# How the source function of a trapped line responds to a change in the plasma

**The question.** A long plasma cylinder of radius $R$, a model of a capillary discharge, radiates in the O$^{5+}$ line at the given wavelength $\lambda=c/\nu=$ 17.3 nm. One condition is changed: a density, a temperature or the radius. In which direction, and how far, do the line source function $S$ and the line power per unit length $\Phi$ move?

**On "two-level ion".** The populations $n_l$ and $n_u$, with statistical weights $g_l$ and $g_u$, are taken as steady and uniform. Spontaneous emission has the rate $A$. Maxwellian electrons of density $n_e$ and temperature $T_e$ de-excite at the rate $C=n_eq$, and by detailed balance they excite at the rate $(g_u/g_l)Ce^{-u}$, with $u=h\nu/k_BT_e$. Emission and absorption share one narrow profile (complete redistribution). There is no continuum, and no radiation enters from the wall.

**On the destruction probability.** Put $y=(g_l/g_u)n_u$ and let $N=n_l-y$ be the absorber density net of stimulated emission. The source function and the Planck function, per unit frequency, are

$$S=\frac{2h\nu^3}{c^2}\frac{y}{N},\qquad B=\frac{2h\nu^3}{c^2}\frac{1}{e^u-1}.$$

Let $\bar J$ be the intensity averaged over direction, profile and volume, and $j=c^2\bar J/2h\nu^3$. With the Einstein relations, downward and upward rates balance when

$$y\,[A(1+j)+C]=n_l\,[Aj+Ce^{-u}].$$

Substituting $n_l=N+y$ and dividing by $AN$ gives

$$S-\bar J=\eta\,(B-S),\qquad \eta=\frac{C}{A}\,(1-e^{-u}).\tag{1}$$

The destruction probability is defined as $\varepsilon=\eta/(1+\eta)$, so that $S=(1-\varepsilon)\bar J+\varepsilon B$.

**On the escape probability.** The model gives every ray the length $L=2R$, which is the mean chord of the cylinder by Cauchy's theorem (four times volume over surface). The profile is taken as Gaussian, with width $\Delta\nu_D=\lambda^{-1}\sqrt{2k_BT_i/M}$ for ions of mass $M$ and temperature $T_i$. At $x$ widths from line centre the optical depth of a chord is

$$\tau=\tau_0e^{-x^2},\qquad \tau_0=\frac{\lambda^2}{8\pi}\frac{g_u}{g_l}\frac{ANL}{\sqrt\pi\,\Delta\nu_D}.$$

A distance $z$ along the chord the intensity is $S(1-e^{-\tau z/L})$, whose mean over $z$ is $S[1-(1-e^{-\tau})/\tau]$. Weighting with the profile $e^{-x^2}/\sqrt\pi$ gives $\bar J=(1-P)S$, with the mean escape probability

$$P=\frac{W}{\sqrt\pi\,\tau_0},\qquad W=\int_{-\infty}^{\infty}(1-e^{-\tau})\,dx.\tag{2}$$

Its logarithmic slope is

$$m=-\frac{d\ln P}{d\ln\tau_0}=1-\frac1W\int_{-\infty}^{\infty}\tau e^{-\tau}dx.$$

Since $0<\tau e^{-\tau}<1-e^{-\tau}$, it follows that $0<m<1$: the escape probability falls with optical depth, but more slowly than $1/\tau_0$.

**On the approach to the Planck value.** With $\bar J=(1-P)S$, equation (1) becomes $PS=\eta(B-S)$, and therefore

$$S=\frac{\varepsilon B}{\varepsilon+(1-\varepsilon)P}=fB,\qquad f=\frac{\eta}{\eta+P}.\tag{3}$$

The fraction $f$ is the share of collisions in the combined loss $\eta+P$. The source function is close to $B$ when $(1-\varepsilon)P\ll\varepsilon$. For small $\varepsilon$ this reads $P\ll\varepsilon$. For $\varepsilon$ near one it holds even without trapping, since $P=1$ gives $S=\varepsilon B$.

The escaping power per unit length is

$$\Phi=\pi R^2h\nu\,An_uP\ \propto\ R^2N\,PS,\tag{4}$$

where the proportionality uses $n_u\propto NS$ at fixed atomic parameters.

**On the reference state.** The ion mass is given as 16 amu. The following parameters are assumed, so all results belong to the model:

- Ion: $g_l=$ 6, $g_u=$ 10 and $A=$ 10¹¹ s⁻¹.
- Plasma: $R=$ 0.5 mm, $n_e=$ 10¹⁸ cm⁻³, $N=$ 2 × 10¹⁶ cm⁻³, $k_BT_e=$ 20 eV and $k_BT_i=$ 20 eV.
- Collisions: $q=$ 5 × 10⁻⁹ cm³/s at this $T_e$, varying as $T_e^{-1/2}$.

The quantities $R$, $n_e$, $N$, $T_e$ and $T_i$ are treated as independent controls, so no ionisation balance ties $N$ to $T_e$.

These values give $u=$ 3.58, $\eta=$ 0.0486, $\varepsilon=$ 0.0464, $\tau_0=$ 24.9, $P=$ 0.0869, $m=$ 0.861 and $\Phi=$ 2.68 × 10⁷ W/m. The line centre is optically thick, yet $P$ exceeds $\eta$ and $S/B$ is 0.359. Reaching $S/B=9/10$ requires $\eta=9P$, or 16.1 times the electron density.

**On predicting a response.** Logarithmic differentiation of (3) and (4) gives

$$d\ln S=d\ln B+(1-f)\,(d\ln\eta+m\,d\ln\tau_0),$$

$$d\ln\Phi=d\ln(R^2N)+d\ln B+(1-f)\,d\ln\eta-fm\,d\ln\tau_0.$$

Trapping thus enters $S$ with the weight $1-f$ and $\Phi$ with the weight $f$. For $f\to0$, stronger trapping raises $S$ as $1/P$ and costs no power, because the excitations still leave as photons. For $f\to1$, it leaves $S$ at $B$ and lowers the power per ion in proportion to $P$.

For a change by a factor $k$, define the slopes $\sigma_S=d\ln S/d\ln k$ and $\sigma_\Phi=d\ln\Phi/d\ln k$.

1. **More electrons, $n_e\to kn_e$.** Collisions gain on escape while $P$ stays fixed. Both quantities rise, less than proportionally because de-excitation grows too: $\sigma_S=\sigma_\Phi=1-f$.

2. **More absorbers, $N\to kN$.** Here $\tau_0\propto k$, so photons are held longer and $S$ rises, with $\sigma_S=(1-f)m$. Each ion radiates less to the outside, but there are more ions: $\sigma_\Phi=1-fm>0$.

3. **A wider column, $R\to kR$.** Again $\tau_0\propto k$, so $S$ responds as in case 2. The volume grows as $k^2$, giving $\sigma_\Phi=2-fm$.

4. **Hotter ions, $T_i\to kT_i$.** The line broadens and $\tau_0\propto k^{-1/2}$. Easier escape drains the upper level, so $\sigma_S=-(1-f)m/2$. Fewer excitations are then lost to collisions, so $\sigma_\Phi=fm/2$. The source function falls while the power rises.

5. **Hotter electrons, $T_e\to kT_e$.** The Planck function rises with slope $u/(1-e^{-u})$, while $\eta$ falls with slope $-1/2-u/(e^u-1)$. Together they give $\sigma_S=\sigma_\Phi=u+fu/(e^u-1)-(1-f)/2$, which is positive for $u>1/2$.

6. **Radial compression, $R\to R/k$.** The temperatures, $R^2N$ and $R^2n_e$ are held fixed, so $\eta\propto k^2$ and $\tau_0\propto k$. Both changes raise $S$, with $\sigma_S=(1-f)(2+m)$. They compete in the power: $\sigma_\Phi=2(1-f)-fm$.

**On checking the prediction.** The table takes $k=$ 1.2, and primes mark the changed state. Each estimate is $k^\sigma$ with the slope of the reference state. Each calculated ratio comes from evaluating (2) to (4) afresh.

| Change | $\sigma_S$ | $S'/S$ estimated | $S'/S$ calculated | $\sigma_\Phi$ | $\Phi'/\Phi$ estimated | $\Phi'/\Phi$ calculated |
|---|---|---|---|---|---|---|
| 1. Electron density | 0.64 | 1.124 | 1.120 | 0.64 | 1.124 | 1.120 |
| 2. Absorber density | 0.55 | 1.106 | 1.103 | 0.69 | 1.134 | 1.131 |
| 3. Radius | 0.55 | 1.106 | 1.103 | 1.69 | 1.361 | 1.357 |
| 4. Ion temperature | -0.28 | 0.951 | 0.950 | 0.15 | 1.029 | 1.028 |
| 5. Electron temperature | 3.30 | 1.825 | 1.726 | 3.30 | 1.825 | 1.726 |
| 6. Compression | 1.83 | 1.397 | 1.353 | 0.97 | 1.194 | 1.156 |

Every predicted sign agrees with the calculation. The largest relative difference between an estimated and a calculated ratio is 5.7 %, in case 5. There $u$ falls during the step, and the slope drops from 3.30 to 2.71.

**On large changes.** The slopes depend on $f$, which itself moves. For any factor $k$ in electron density, (3) gives

$$\frac{S'}{S}=\frac{k}{1+(k-1)f}.$$

The gain saturates at $1/f$, which is 2.79 for the reference state.

Under compression the response of the power changes sign where $f=2/(2+m)$, with $f$ and $m$ taken in the compressed state. Solving this condition with (2) and (3) gives $k=$ 1.63 and $f=$ 0.695. The power has a maximum there, at 1.27 times its reference value. At $k=$ 3 the source function has risen further, to 2.59 times its reference value, while the power has fallen back to 0.987 times its reference value. Past the maximum, the rise of $S$ towards $B$ no longer makes up for the fall of $P$.

The compression factor $k$ runs along the horizontal axis of the figure, which shows $S$, $\Phi$ and $P$ relative to their reference values, with $T_e$, $T_i$, $R^2N$ and $R^2n_e$ held fixed. The source function levels off at the Planck value, 2.79 times its reference value, while the escape probability keeps falling. The power ratio is the product of these two curves, so it passes through its maximum at $k=$ 1.63 and at strong compression falls nearly in proportion to $P$.

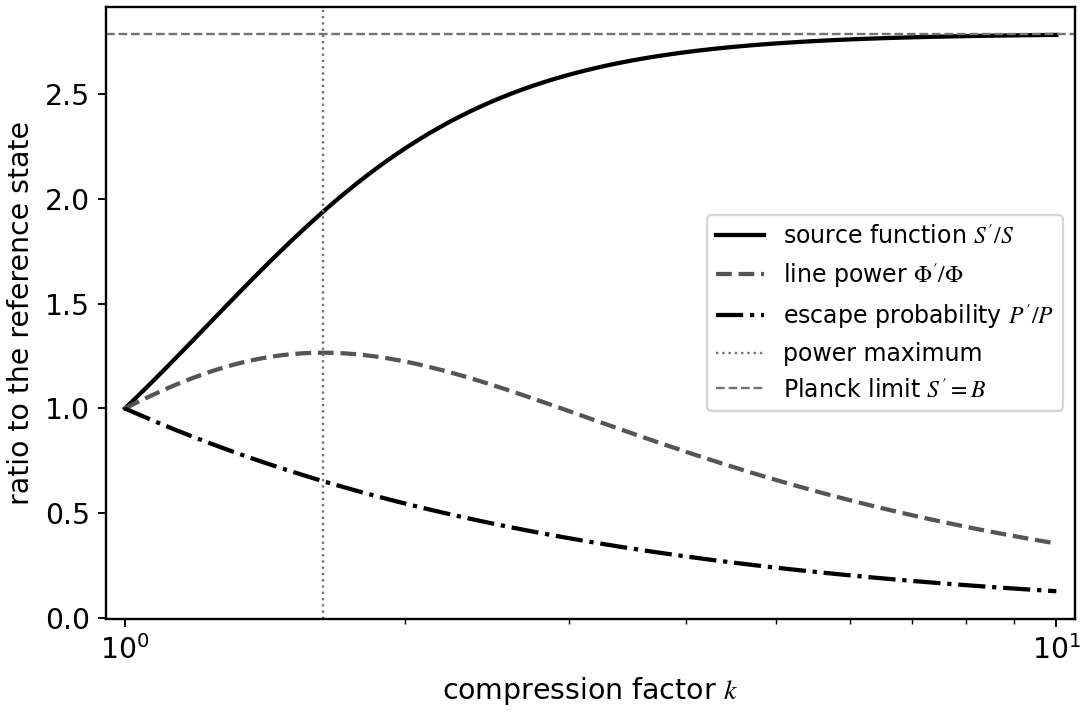

